Dear colleague,

A Janus MoSSe monolayer, with its plane of Mo between a plane of S and a plane of Se, has two different faces and can carry a dipole along its normal. When such a sheet is computed in a periodically repeated cell, the vacuum acquires a field that the single sheet does not have. I derive that field here, then the potential step that cancels it, the energy that goes with the step, and the link to the two work functions.

1. Conventions and premises

I use SI units, and e > 0 is the elementary charge. The z axis is the sheet normal, A is the area of the in-plane cell, and c is the cell length along z. Let ρ(z) be the total charge density, electrons and nuclei together, averaged over the in-plane cell. The premises are these.

(a) ρ(z) vanishes for |z| > t/2, where t < c is the thickness of the charged region.
(b) The sheet is neutral: ∫ρ dz = 0.
(c) The isolated sheet stands in zero external field.
(d) In the periodic calculation the sheet is repeated at distances c, 2c, ... along z, and the potential has the period c.
(e) For a given density, the parts of the energy other than the electrostatic one have the same value per sheet in both settings.

The dipole per area is

m = ∫ z ρ(z) dz.   (1)

Moving the origin by s changes m by −s ∫ρ dz, which is zero by (b), so m does not depend on the origin. I point the z axis along the dipole, so that m > 0. The "upper" face is the one at larger z.

The average over the plane leaves out the charge components that vary along the sheet. A component ρ_g with in-plane wavevector of length g > 0 obeys ε0 (g² − d²/dz²) φ_g = ρ_g. Its decaying solution is

φ_g(z) = ∫ ρ_g(z′) exp(−g|z − z′|) dz′ / (2 ε0 g).

Charges in the sheet and in its n-th copy are at least |n|c − t apart along z. Their coupling therefore carries a factor of at most exp(−g(|n|c − t)). As a last premise, (f), I drop these couplings between copies. The electrostatic energy is a sum over in-plane wavevectors, so the averaged part can be treated by itself. That is the part called U below.

2. The isolated sheet

The field below the sheet is zero by (c). Gauss's law then gives

E_iso(z) = (1/ε0) ∫ ρ(z′) dz′, taken from −t/2 to z.   (2)

Above the sheet the integral covers the whole charge, so the field is zero there too. The potential difference between the two sides is minus the integral of the field. Integrating by parts, with Q(z) = ε0 E_iso(z) and dQ/dz = ρ,

∫ Q dz = [z Q] − ∫ z ρ dz = −m,

because Q vanishes at both ends. Hence

φ_iso(above) − φ_iso(below) = −∫ E_iso dz = m/ε0.   (3)

The potential is flat on both sides and higher on the side to which the dipole points.

To speak of D, I count all charge of the sheet as bound and define P by dP/dz = −ρ with P = 0 in the vacuum. Then P = −Q, and D = ε0 E + P is zero at every height of the isolated sheet. Also ∫P dz = m.

3. The periodic sheet

The charge in the cell is unchanged, so Gauss's law fixes dE/dz as before. The new field can differ from E_iso by a constant at most:

E_per(z) = E_iso(z) + E_s.   (4)

A periodic potential returns to its value after one cell, so the integral of E_per over the cell is zero. With (3) this reads −m/ε0 + c E_s = 0, or

E_s = m/(ε0 c).   (5)

This is the spurious field. In the vacuum it points along the dipole. The displacement is now D = ε0 E_s = m/c throughout the cell, where the isolated sheet has D = 0. The periodic calculation thus solves a different electrical problem, one with zero mean field instead of zero displacement.

The same field falsifies a reading of the potential at the two faces. At fixed density,

φ_per(t/2) − φ_per(−t/2) = m/ε0 − E_s t = (m/ε0)(1 − t/c).   (6)

4. The compensating step

To cancel E_s at the sheet we need an added potential with slope +m/(ε0 c). A potential that rises by m/ε0 across the cell can be periodic if it drops by the same amount somewhere. Let the drop sit at a height z_s in the vacuum, with t/2 < z_s < c − t/2. In the cell from z_s − c to z_s, up to a constant,

φ_c(z) = m z/(ε0 c), with a drop of m/ε0 at z_s.   (7)

The field of this potential is −m/(ε0 c), plus a spike (m/ε0) δ(z − z_s) at the drop. Adding it to (4) gives

E_per + E_c = E_iso + (m/ε0) δ(z − z_s).

Away from z_s the field is that of the isolated sheet, and D = 0 is restored. The mean field over the cell remains zero, as periodicity demands, because the spike now carries the whole return of the potential.

The drop has a simple source. Poisson's equation applied to (7) gives the charge density m δ′(z − z_s), whose dipole per area is ∫ z m δ′(z − z_s) dz = −m. The step is an external dipole layer opposite to that of the sheet. Since the sheet has no charge at z_s, the height of the layer within the vacuum has no effect on the sheet.

The cancellation of E_s by the potential (7) is plotted here for a sheet made of two charged planes, −σ at z = −t/2 and +σ at z = t/2, with an assumed ratio t/c = 0.4 and the drop at z_s = c/2. The potential of the periodic sheet slopes down through the vacuum, and the added potential rises at the same rate. Their sum is flat on both sides of the sheet, higher by m/ε0 above it, and returns to the lower level at z_s.

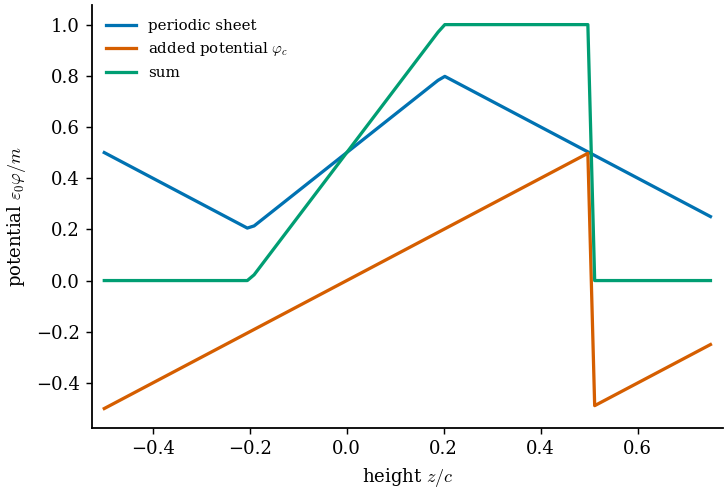

5. The energy at fixed density

The electrostatic energy per cell is U = (A/2) ∫ ρ φ dz over one sheet. By neutrality a constant in φ drops out. From (4), φ_per = φ_iso − E_s z + constant inside the sheet, so

U_per = U_iso − (A/2) E_s ∫ z ρ dz = U_iso − A m²/(2 ε0 c).   (8)

The energy to be added to the periodic result, at the same density, is therefore

ΔU = U_iso − U_per = A m²/(2 ε0 c).   (9)

You can check this with two charged planes, −σ below and +σ above, a distance d apart, so that m = σd. Isolated, the field between them has magnitude σ/ε0 and the energy is Aσ²d/(2ε0). In the periodic cell the field has magnitude (σ/ε0)(1 − d/c) between the planes and σd/(ε0 c) outside. The field energy is

U_per = (Aε0/2) [ (σ/ε0)² (1 − d/c)² d + (σd/(ε0 c))² (c − d) ]
= (Aσ²d/(2ε0)) (1 − d/c).

The difference from the isolated value is Aσ²d²/(2ε0 c), which is (9).

6. Why the factor is one half

A dipole Am in a field E_s made by fixed outside charges has the energy −A m E_s. Removing that would cost A m²/(ε0 c), twice the result (9). But here the field is set by the periodicity of the potential, and by (5) it is proportional to m. Build up all the charge in proportion to λ, from 0 to 1. At stage λ the field is λE_s, and the next increment of dipole, A m dλ, contributes −A m E_s λ dλ. The integral of λ dλ is 1/2.

The half also makes energy and potential consistent. Change the density by δρ with ∫δρ dz = 0. Then δm = ∫ z δρ dz, and

δ[A m²/(2 ε0 c)] = A (m/(ε0 c)) ∫ z δρ dz = A ∫ φ_c δρ dz.   (10)

So the energy term (9) generates the potential (7), and an electron feels the added potential energy −e φ_c. If a calculation instead sums the full interaction A ∫ ρ φ_c dz = A m²/(ε0 c), half of it must be taken off again.

7. When the density relaxes

Equation (9) compares the two settings at one density. In a self-consistent calculation without the step, the spurious field also polarises the sheet. Let F_iso(m) be the lowest energy per cell of the isolated sheet among densities with dipole m. By (8) and premise (e), the uncorrected calculation minimises

F_per(m) = F_iso(m) − A m²/(2 ε0 c).   (11)

Adding (9) inside the minimisation gives back F_iso. Its minimum, at the dipole m0 and energy F0, is that of the isolated sheet.

To see what happens without the step, take a linear model of the response:

F_iso(m) = F0 + A (m − m0)²/(2 ε0 a).   (12)

The length a > 0 measures the polarisability: in an external field E0 the energy F_iso − A m E0 is lowest at m = m0 + ε0 a E0. Setting the derivative of (11) to zero gives (m − m0)/a = m/c, hence

m* = m0/(1 − a/c).   (13)

This is a minimum if c > a, since the second derivative is (A/ε0)(1/a − 1/c). Inserting m* in (11) gives

F0 − F_per(m*) = A m0²/(2 ε0 (c − a)).   (14)

If (9) is added afterwards, with the dipole m* of the uncorrected density, the result is F_iso(m*). It lies above F0 by

F_iso(m*) − F0 = A m0² a/(2 ε0 (c − a)²).   (15)

The step therefore belongs in the self-consistent cycle, with m updated along with the density. At convergence m = m0, and the electrostatic term to be added is (9) with that dipole.

8. The two work functions

The work function of a face is the energy needed to take an electron from the chemical potential μ of the sheet to rest in the vacuum beside that face. The electron's potential energy there is −eφ, so

W(upper) = −eφ(above) − μ,
W(lower) = −eφ(below) − μ.

In equilibrium μ has one value for the whole sheet. Subtracting and using (3),

W(lower) − W(upper) = e m0/ε0.   (16)

The face to which the dipole points has the smaller work function. Since μ cancels, its place in the gap of a semiconducting sheet does not matter. In the corrected cell the vacuum potential has two flat parts, joined by the drop at z_s. The height of the drop is m0/ε0, so e times the compensating step equals the work function difference.

9. Numbers for a model Janus MoSSe sheet

The material parameters here are assumed, so the results belong to the model. I assume a hexagonal in-plane cell with lattice constant ℓ = 3.25 Å, a dipole of 0.2 debye per cell, a charged thickness t = 8 Å and a polarisability length a = 5 Å. The cell length is set to c = 20 Å.

The area is A = (√3/2) ℓ² = 9.15 Å². Dividing the dipole per cell by A gives m0 = 7.29 × 10⁻¹² C/m. The smallest nonzero in-plane wavevector is g = 4π/(√3 ℓ) = 2.23 Å⁻¹. The factor exp(−g(c − t)) for the nearest copies, dropped under (f), is then at most 2.3 × 10⁻¹².

First take the density of the isolated sheet and hold it fixed:

Potential step m0/ε0: 0.824 V
Spurious field m0/(ε0 c): 0.412 V/nm
Face-to-face potential difference without the step, from (6): 0.494 V
Energy to be added, from (9): 0.857 meV per cell
Dipole-field product without the half: 1.71 meV per cell

Now let the density relax without the step. By (13) the dipole grows by the factor 1.33, and by (14) the energy falls below that of the isolated sheet by 1.14 meV per cell. Adding (9) afterwards, with the enlarged dipole, leaves the energy too high by 0.381 meV per cell, as (15) gives.

With the step inside the self-consistent cycle, the model sheet has D = 0 and its own dipole m0. By (16), the work function of its lower face exceeds that of its upper face by 0.824 eV.